# Survival probability of an anion clustering chain in a modulated silane plasma

## Statement

**Chain and conventions.** The anion SiH$_3^-$ starts at size index $j=0$. In the model, each addition follows

$$\mathrm{Si}_{j+1}\mathrm{H}_{2j+3}^- + \mathrm{SiH_4} \rightarrow \mathrm{Si}_{j+2}\mathrm{H}_{2j+5}^- + \mathrm{H_2},$$

so the index $j$ counts completed additions. The premises are:

1. Growth is irreversible and proceeds by one monomer at a time. Its rate per anion is $g=k\,n_m>0$, with the same rate coefficient $k$ at every size and a constant monomer density $n_m$.
2. Anions are lost at a rate $\nu(t)\ge 0$ per anion, the same at every size. The rate collects escape to the walls, neutralisation and electron detachment. A lost anion does not return to the chain.
3. At $t=0$ there are $n_0(0)$ anions of index 0 and none of higher index. No further anions are supplied, except in the section on nucleation flux.

The survival probability $P_N$ is the expected fraction of the initial anions that ever complete $N\ge 1$ additions.

**Constant loss rate.** If $\nu(t)=\nu_L$ and $x=\nu_L/(k n_m)$, then

$$P_N=\left(1+\frac{\nu_L}{k n_m}\right)^{-N}. \tag{1}$$

**Weak losses.** The same probability obeys

$$e^{-Nx}\le P_N\le e^{-Nx}\,e^{Nx^2/2}. \tag{2}$$

It therefore approaches $e^{-Nx}$ when $Nx^2/2\ll 1$. With the trapping time $\tau=1/\nu_L$, the exponent is $-N/(g\tau)$: survival is exponential in the ratio of the growth time $N/g$ to the trapping time.

**Square-wave modulation.** Let the plasma have period $\theta$ and be on for the fraction $D$ of each period, with $0<D<1$. The loss rate is $\nu_{\rm on}$ in the on phase and $\nu_{\rm off}\ge\nu_{\rm on}$ in the off phase. Define

$$\bar\nu=D\nu_{\rm on}+(1-D)\nu_{\rm off},\qquad B=D(1-D)(\nu_{\rm off}-\nu_{\rm on})\theta .$$

For anions created at the start of an on phase,

$$\left(1+\frac{\bar\nu}{g}\right)^{-N}\le P_N\le e^{B}\left(1+\frac{\bar\nu}{g}\right)^{-N}. \tag{3}$$

Equation (1) with the mean loss rate is thus the limit of fast modulation, $B\to0$.

## Proof

### Step 1: populations for any time-dependent loss rate

Let $n_j(t)$ be the expected number of anions with index $j$. Gains come from the next lower size. Departures are growth and loss:

$$\frac{dn_0}{dt}=-[g+\nu(t)]\,n_0,\qquad
\frac{dn_j}{dt}=g\,n_{j-1}-[g+\nu(t)]\,n_j\quad(j\ge1). \tag{4}$$

With the accumulated loss $\Lambda(t)=\int_0^t\nu(t')\,dt'$, the solution is

$$n_j(t)=n_0(0)\,\frac{(gt)^j}{j!}\,e^{-gt-\Lambda(t)}. \tag{5}$$

To verify it, differentiate. The exponential contributes $-[g+\nu(t)]n_j$. For $j\ge1$ the power contributes

$$n_0(0)\,g\,\frac{(gt)^{j-1}}{(j-1)!}\,e^{-gt-\Lambda(t)}=g\,n_{j-1},$$

and for $j=0$ it contributes nothing. The initial values are also correct. Each equation in (4) is a linear first-order equation once its predecessor is known, so the solution is unique. For a square wave, (4) holds inside each phase and $n_j$ is continuous at the switching times.

### Step 2: from populations to survival

The $N$th addition takes an anion from index $N-1$ to index $N$. These events occur at the expected rate $g\,n_{N-1}(t)$. Growth is irreversible, so each initial anion can make its $N$th addition at most once. Integrating the rate over all times and dividing by $n_0(0)$ gives

$$P_N=\frac{g^N}{(N-1)!}\int_0^\infty t^{N-1}e^{-gt-\Lambda(t)}\,dt. \tag{6}$$

The integral converges because $\Lambda(t)\ge0$ and $g>0$.

### Step 3: constant loss rate

For $\nu(t)=\nu_L$ the accumulated loss is $\Lambda(t)=\nu_L t$. The substitution $s=(g+\nu_L)t$ turns the integral in (6) into a gamma function:

$$\int_0^\infty t^{N-1}e^{-(g+\nu_L)t}\,dt=\frac{(N-1)!}{(g+\nu_L)^N}.$$

Hence

$$P_N=\left(\frac{g}{g+\nu_L}\right)^N=\left(1+\frac{\nu_L}{g}\right)^{-N},$$

which is (1). Each factor $g/(g+\nu_L)$ is the probability that growth precedes loss at one size, and $N$ such steps must succeed.

### Step 4: the exponential law and its condition

For $s\ge0$, the product $(1-s)(1+s)=1-s^2\le1$ gives $1-s\le1/(1+s)\le1$. Integration from 0 to $x$ yields

$$x-\frac{x^2}{2}\le\ln(1+x)\le x .$$

Multiplication by $-N$ reverses the inequalities, and exponentiation gives (2). The condition for the exponential law contains $N$: a small loss per step, $x\ll1$, does not suffice if the chain is so long that $Nx^2/2$ is not small.

The sensitivity to trapping follows from $\ln P_N=-N\ln[1+1/(g\tau)]$:

$$\frac{d\ln P_N}{d\ln\tau}=\frac{N}{1+g\tau}=\frac{N\nu_L}{g+\nu_L}. \tag{7}$$

At fixed $N$ and $g$, this sensitivity tends to zero as $\tau\to\infty$, while $P_N$ tends to 1. Better trapping therefore raises survival towards saturation, not without limit.

### Step 5: square-wave modulation

Place the on phase at $0<t<D\theta$ and the off phase at $D\theta<t<\theta$, and repeat periodically. Write

$$\Lambda(t)=\bar\nu t-p(t),\qquad \frac{dp}{dt}=\bar\nu-\nu(t),\qquad p(0)=0 .$$

In the on phase the slope of $p$ is

$$\bar\nu-\nu_{\rm on}=(1-D)(\nu_{\rm off}-\nu_{\rm on})\ge0,$$

so $p$ rises from 0 to $B$ during the time $D\theta$. In the off phase the slope is

$$\bar\nu-\nu_{\rm off}=-D(\nu_{\rm off}-\nu_{\rm on})\le0,$$

so $p$ falls by $B$ during the time $(1-D)\theta$ and returns to 0. Thus $p$ is periodic and $0\le p(t)\le B$. Equation (6) becomes

$$P_N=\frac{g^N}{(N-1)!}\int_0^\infty t^{N-1}e^{-(g+\bar\nu)t}\,e^{p(t)}\,dt .$$

Replacing $e^{p(t)}$ by its bounds 1 and $e^B$ leaves the integral of Step 3 with $\nu_L=\bar\nu$. This proves (3).

If an anion is created at a phase time $\varphi$ instead, its accumulated loss is $\bar\nu t-p(\varphi+t)+p(\varphi)$. Both bounds in (3) are then multiplied by $e^{-p(\varphi)}$. This factor lies between $e^{-B}$ and 1, so the limit $B\to0$ is the same for every creation time.

For a numerical value between the bounds, set $t=(m+u)\theta$, where $m$ counts complete periods and $0\le u<1$. With $G=g\theta$,

$$P_N=\frac{G^N}{(N-1)!}\int_0^1 e^{p(u\theta)}\sum_{m=0}^{\infty}(m+u)^{N-1}e^{-(G+\bar\nu\theta)(m+u)}\,du, \tag{8}$$

where

$$p(u\theta)=\begin{cases}(\bar\nu-\nu_{\rm on})\theta u,&0\le u\le D,\\(\nu_{\rm off}-\bar\nu)\theta(1-u),&D\le u\le1.\end{cases}$$

## Nucleation flux under a steady source

Let new anions of index 0 be created at the constant rate $S$ per unit volume, let the loss rate be constant, and let $n_j$ now denote number densities. The steady balances are

$$S=(g+\nu_L)n_0,\qquad g\,n_{j-1}=(g+\nu_L)n_j .$$

Solving them successively gives

$$n_{N-1}=\frac{S}{g+\nu_L}\left(\frac{g}{g+\nu_L}\right)^{N-1}.$$

If a particle nucleus is defined as an anion that completes $N$ additions, the nucleation rate per unit volume is

$$J_N=g\,n_{N-1}=S\,P_N .$$

At fixed $S$, nucleation inherits the dependence on trapping expressed by (1), (2) and (7).

## Numerical illustration

Consider a model silane plasma with a silane partial pressure of 10 Pa and a gas temperature of 400 K. The ideal gas law gives

$$n_m=\frac{p_{\mathrm{SiH_4}}}{k_{\rm B}T}=1.81 × 10²¹\ \mathrm{m^{-3}} .$$

The assumed rate coefficient is $k=10^{-12}\ \mathrm{cm^3\,s^{-1}}$, so $g=1810\ \mathrm{s^{-1}}$. The assumed nucleation threshold is $N=30$ additions.

The modulation period is 1 ms and the on fraction is $D=0.5$. The assumed loss rates are $\nu_{\rm on}=20\ \mathrm{s^{-1}}$ and $\nu_{\rm off}=400\ \mathrm{s^{-1}}$. Their mean is $\bar\nu=210\ \mathrm{s^{-1}}$, and $B=0.0950$.

Equation (8) is evaluated with the first 40 periods. Since $e^{p}\le e^B$, the omitted periods contribute at most

$$e^B\frac{G^N}{(N-1)!}\int_{M}^{\infty}U^{N-1}e^{-(G+\bar\nu\theta)U}\,dU=1.2 × 10⁻¹²,\qquad M=40.$$

| Quantity | Value |
|---|---|
| Continuous plasma, (1) with $\nu_L=\nu_{\rm on}$ | 0.719 |
| Modulated plasma, lower bound in (3) | 0.0372 |
| Modulated plasma, upper bound in (3) | 0.0409 |
| Modulated plasma, (8) | 0.0390 |
| Exponential form $e^{-N\bar\nu/g}$ | 0.0308 |

For the mean loss rate, $N(\bar\nu/g)^2/2=0.202$; for the continuous plasma the corresponding quantity is 0.00183. The exponential form is therefore closer to (1) for the continuous plasma than for the mean loss rate of the modulated one.

Step 4 is illustrated by plotting (1) and its exponential form against a constant loss rate $\nu_L$, with $N=30$ and $g=1810\ \mathrm{s^{-1}}$ held fixed. The two curves nearly coincide at $\nu_{\rm on}$; towards higher loss rates, the exponential form falls increasingly below (1), and the gap is already visible at $\bar\nu$.

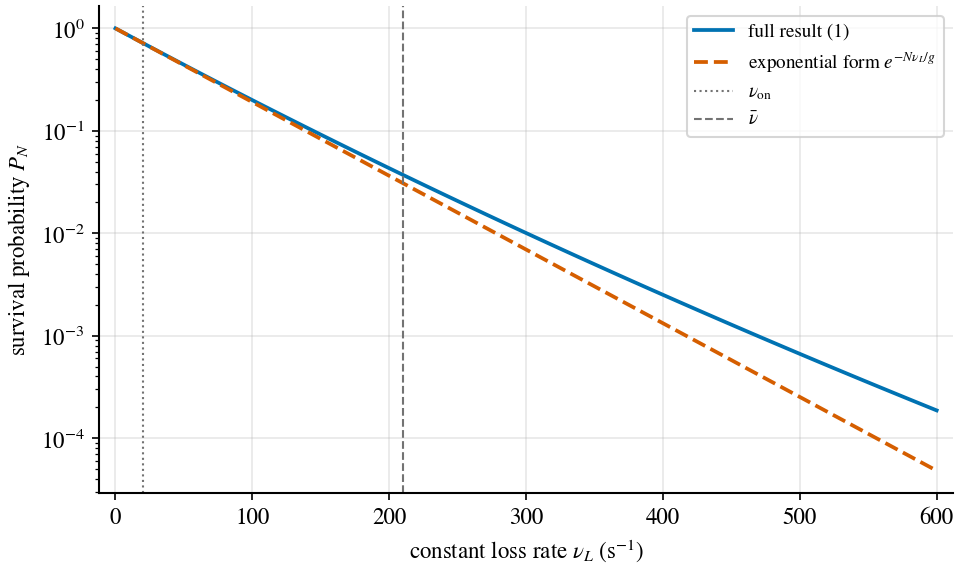

In this model, square-wave modulation lowers the fraction of anions that reach the nucleation threshold from 0.719 to 0.0390, a reduction by a factor of 18.4.